## The constrained-DFT coupling formula

Constrained density-functional theory supplies two charge-localised states, $A$ and $B$, with the transferred electron on one site or the other. Their coupling follows from their Lagrange multipliers, their constraint values, their overlap and one further matrix element, that of the weight operator.

### Premises and conventions

1. Both states are computed at the same fixed nuclear positions, with the same $n$-electron Hamiltonian $\hat H$ and the same density functional $E[\rho]$.
2. A real weight function $w(\mathbf r)$ defines the charge measure $\hat w=\sum_{k=1}^{n} w(\mathbf r_k)$. State $X$ ($X=A,B$) is obtained by making $E[\rho]$ stationary under the constraint $\int w\rho\,d\mathbf r=N_X$.
3. The constraint enters with a plus sign, so the quantity made stationary is
$$E[\rho]+V_X\Big(\int w\rho\,d\mathbf r-N_X\Big).$$
The multiplier $V_X$ is an energy when $w$ is dimensionless.
4. Orbitals are real, and the determinants $\Phi_A$ and $\Phi_B$ are normalised. Their overlap is $S=\langle\Phi_A|\Phi_B\rangle$ with $|S|<1$, and $W=\langle\Phi_A|\hat w|\Phi_B\rangle$.

Variation of the orbitals under orthonormality gives the Kohn–Sham equations
$$\big(\hat h_{\rm KS}[\rho_X]+V_Xw\big)\varphi_i^X=\varepsilon_i^X\varphi_i^X .$$
Thus $\Phi_X$ is an eigenstate of a sum of one-electron operators. The coupling formula needs a further premise about the $n$-electron Hamiltonian:

5. The determinant is treated as an eigenstate of the constrained Hamiltonian, and its energy expectation value is identified with the functional's energy $E_X=E[\rho_X]$:
$$(\hat H+V_X\hat w)|\Phi_X\rangle=F_X|\Phi_X\rangle,\qquad \langle\Phi_X|\hat H|\Phi_X\rangle=E_X. \tag{1}$$

Projecting the first relation on $\Phi_X$, and using $\langle\Phi_X|\hat w|\Phi_X\rangle=\int w\rho_X\,d\mathbf r=N_X$, fixes the eigenvalue:
$$F_X=E_X+V_XN_X. \tag{2}$$

### Step 1: the matrix element between the two states

Add and subtract $V_B\hat w$ and let the constrained Hamiltonian act to the right:
$$\langle\Phi_A|\hat H|\Phi_B\rangle=\langle\Phi_A|\hat H+V_B\hat w|\Phi_B\rangle-V_B\langle\Phi_A|\hat w|\Phi_B\rangle .$$
With (1) and (2) this becomes
$$H_{AB}^{(B)}=(E_B+V_BN_B)S-V_BW. \tag{3}$$

Since $\hat H$ and $\hat w$ are Hermitian, the same argument can be applied to the left, with $V_A\hat w$ added and subtracted:
$$H_{AB}^{(A)}=(E_A+V_AN_A)S-V_AW. \tag{4}$$

If both eigenvalue relations in (1) hold, (3) and (4) are the same number. If the determinants satisfy them only approximately, the two results can differ. The average treats the two labels alike and defines a single symmetric matrix element:
$$\bar H_{AB}=\tfrac12\big(E_A+E_B+V_AN_A+V_BN_B\big)S-\tfrac12(V_A+V_B)W. \tag{5}$$

### Step 2: evaluating $S$ and $W$ from orbitals

Let $s_{ij}=\langle\varphi_i^A|\varphi_j^B\rangle$ and $\omega_{ij}=\langle\varphi_i^A|w|\varphi_j^B\rangle$, with $i,j$ running over the occupied spin orbitals. The operator $e^{x\hat w}=\prod_k e^{xw(\mathbf r_k)}$ multiplies every orbital in $\Phi_B$ by $e^{xw}$, so the result is again a determinant. The overlap rule for determinants then gives
$$\langle\Phi_A|e^{x\hat w}|\Phi_B\rangle=\det\big[s+x\,\omega+O(x^2)\big].$$
At $x=0$ this is $S=\det s$. Its first derivative at $x=0$ is $W$. For invertible $s$, Jacobi's formula for the derivative of a determinant yields
$$W=S\,\operatorname{tr}(s^{-1}\omega). \tag{6}$$

### Step 3: orthogonalisation

The two determinants overlap, so $\bar H_{AB}$ is not yet the off-diagonal element in an orthonormal basis. In the basis $(\Phi_A,\Phi_B)$ write
$$\mathbf H=\begin{pmatrix}E_A&\bar H_{AB}\\ \bar H_{AB}&E_B\end{pmatrix},\qquad
\mathbf S=\begin{pmatrix}1&S\\S&1\end{pmatrix}.$$
The convention adopted here is symmetric (Löwdin) orthogonalisation, $\mathbf H'=\mathbf S^{-1/2}\mathbf H\,\mathbf S^{-1/2}$.

The eigenvectors of $\mathbf S$ are $(1,\pm1)/\sqrt2$ with eigenvalues $1\pm S$. Therefore
$$\mathbf S^{-1/2}=\begin{pmatrix}\alpha&\beta\\\beta&\alpha\end{pmatrix},\qquad
\alpha,\beta=\frac12\left(\frac1{\sqrt{1+S}}\pm\frac1{\sqrt{1-S}}\right),$$
where the upper sign belongs to $\alpha$. Multiplying the three matrices gives the off-diagonal element
$$J\equiv H'_{AB}=(\alpha^2+\beta^2)\bar H_{AB}+\alpha\beta(E_A+E_B).$$
The two combinations are
$$\alpha^2+\beta^2=\frac12\left(\frac1{1+S}+\frac1{1-S}\right)=\frac1{1-S^2},$$
$$\alpha\beta=\frac14\left(\frac1{1+S}-\frac1{1-S}\right)=-\frac{S}{2(1-S^2)} .$$
Hence
$$\boxed{J=\frac{\bar H_{AB}-\tfrac12S(E_A+E_B)}{1-S^2}} \tag{7}$$

Substitution of (5) cancels the state energies:
$$J=\frac{(V_AN_A+V_BN_B)S-(V_A+V_B)W}{2(1-S^2)}. \tag{8}$$

Two consequences follow. First, adding a constant $b$ to $w$ changes $N_X$ by $bn$ and $W$ by $bnS$. The changes in the numerator cancel, so $J$ does not depend on the zero of the weight function. Second, reversing the sign of $\Phi_B$ reverses $S$, $W$ and $J$, while $J^2$ is unchanged.

For $E_A=E_B=E$, the diagonal elements of $\mathbf H'$ are both $(E-S\bar H_{AB})/(1-S^2)$. The eigenvalues of $\mathbf H'$ then lie at this value plus and minus $J$, and their separation is $2|J|$.

### Step 4: a symmetric hop

Suppose a symmetry operation $\hat P$, with $\hat P^2=1$, exchanges the two sites. Let it commute with $\hat H$, map real functions to real functions, and reverse the weight: $\hat P\hat w\hat P=-\hat w$. Choose $\Phi_B=\hat P\Phi_A$.

Applying $\hat P$ to (1) for state $A$ gives
$$(\hat H-V_A\hat w)|\Phi_B\rangle=F_A|\Phi_B\rangle .$$
Thus $V_B=-V_A$, $N_B=-N_A$ and $E_B=E_A$. The mixed element obeys
$$W=\langle\Phi_A|\hat w\hat P|\Phi_A\rangle=-\langle\Phi_A|\hat P\hat w|\Phi_A\rangle=-\langle\Phi_B|\hat w|\Phi_A\rangle=-W,$$
so $W=0$. Equation (8) reduces to
$$J=\frac{V_AN_AS}{1-S^2}. \tag{9}$$

### Numerical illustration: an electron polaron in anatase TiO$_2$

Consider a hop between two Ti sites related by the lattice translation $a$ = 3.7845 Å (compiled room-temperature value, Horn 1972). The model has one electron on a chain of four such sites, with one orthonormal orbital per site and transfer element $-t$ between neighbours. For one electron without interaction, (1) can be satisfied exactly by an eigenvector.

An infinite undistorted chain has the band $-2t\cos ka$, whose expansion at small $k$ contains $ta^2k^2$. Equating this term to $\hbar^2k^2/2m^*$ gives
$$t=\frac{\hbar^2}{2m^*a^2}.$$
An assumed band mass of 1 $m_e$ yields $t$ = 0.266 eV.

At the symmetric nuclear configuration, the lattice distortion is represented by lowering both middle sites by an assumed energy $U$ = 1 eV. The outer sites have energy zero. The weight is $+1$ on sites 1 and 2 and $-1$ on sites 3 and 4, and $\hat P$ reverses the order of the sites.

State $A$ is the lowest eigenvector of $\hat H+V_A\hat w$ for an assumed multiplier $V_A$ = −0.8 eV. It minimises $\langle\hat H\rangle+V_A\langle\hat w\rangle$, and therefore minimises $\langle\hat H\rangle$ among normalised states with the same $\langle\hat w\rangle$. Choosing $V_A$ thus selects a constraint value $N_A$.

With $u=U/t$ and $v=V_A/t$, the diagonal elements in units of $t$ are
$$d_1=v,\quad d_2=-u+v,\quad d_3=-u-v,\quad d_4=-v .$$
Diagonalising this four-site matrix gives the lowest eigenvalue $\lambda$ = −7.1654. Its unnormalised components follow row by row:
$$c_1=1,\quad c_2=d_1-\lambda,\quad c_3=(d_2-\lambda)c_2-c_1,\quad c_4=(d_3-\lambda)c_3-c_2 .$$
Reversing the order of the components gives state $B$. With $Q=c_1^2+c_2^2+c_3^2+c_4^2$,
$$N_A=\frac{c_1^2+c_2^2-c_3^2-c_4^2}{Q},\qquad S=\frac{2(c_1c_4+c_2c_3)}{Q}.$$

| Quantity | Value |
|---|---|
| $N_A$ | 0.9533 |
| $S$ | 0.2993 |
| $J$ from (9) | −0.2507 eV |

The result can be compared with the two lowest levels of the unconstrained chain. Even and odd combinations of mirror-related sites separate its matrix into two blocks,
$$\begin{pmatrix}0&-t\\-t&-U\mp t\end{pmatrix},$$
with the upper sign for even states. The lower eigenvalue of each block is negative and the upper one positive, so the lower two are the lowest levels of the chain. Half their separation is
$$\frac{\Delta}{2}=\frac t2+\frac14\left[\sqrt{(U+t)^2+4t^2}-\sqrt{(U-t)^2+4t^2}\right],$$
which equals 0.2497 eV.

The magnitude of $J$ agrees with $\Delta/2$ within one percent. The two values are not identical because $\Phi_A$ and $\Phi_B$ do not span exactly the space of the two lowest eigenvectors; if they did, $2|J|$ would equal $\Delta$. For this model polaron, the constrained states therefore give a coupling of magnitude 0.251 eV.

$U$, the lowering of the two middle sites, is varied in the figure, which compares $|J|$ from (9) with $\Delta/2$ at fixed $V_A$ = −0.8 eV and $t$ = 0.266 eV. Both couplings increase with $U$. The constrained states give the larger value, most visibly at small $U$, and the two curves draw together as the middle sites are lowered.

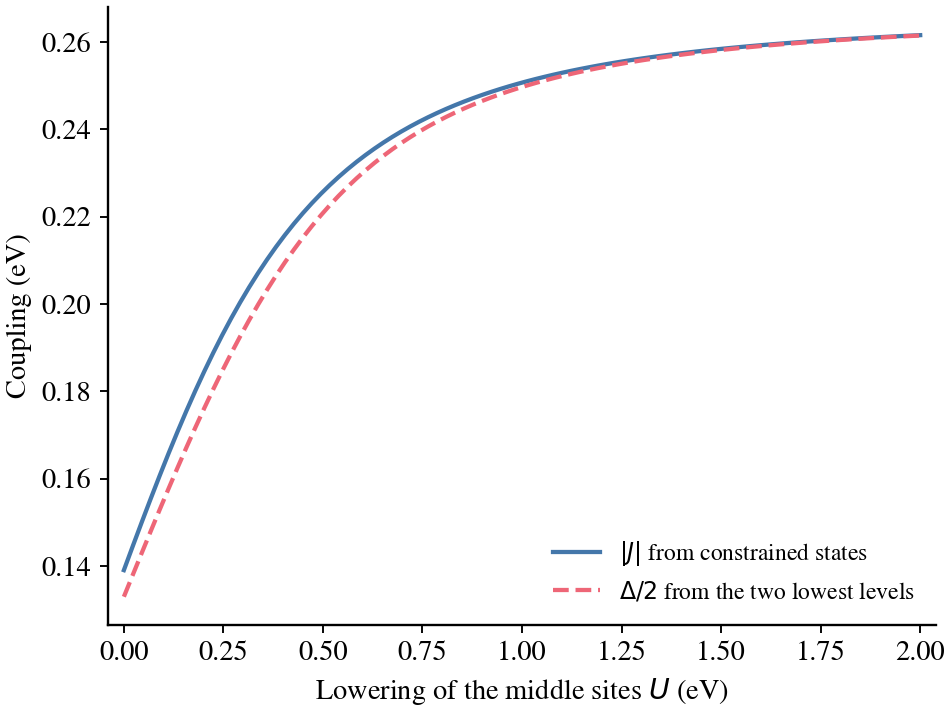

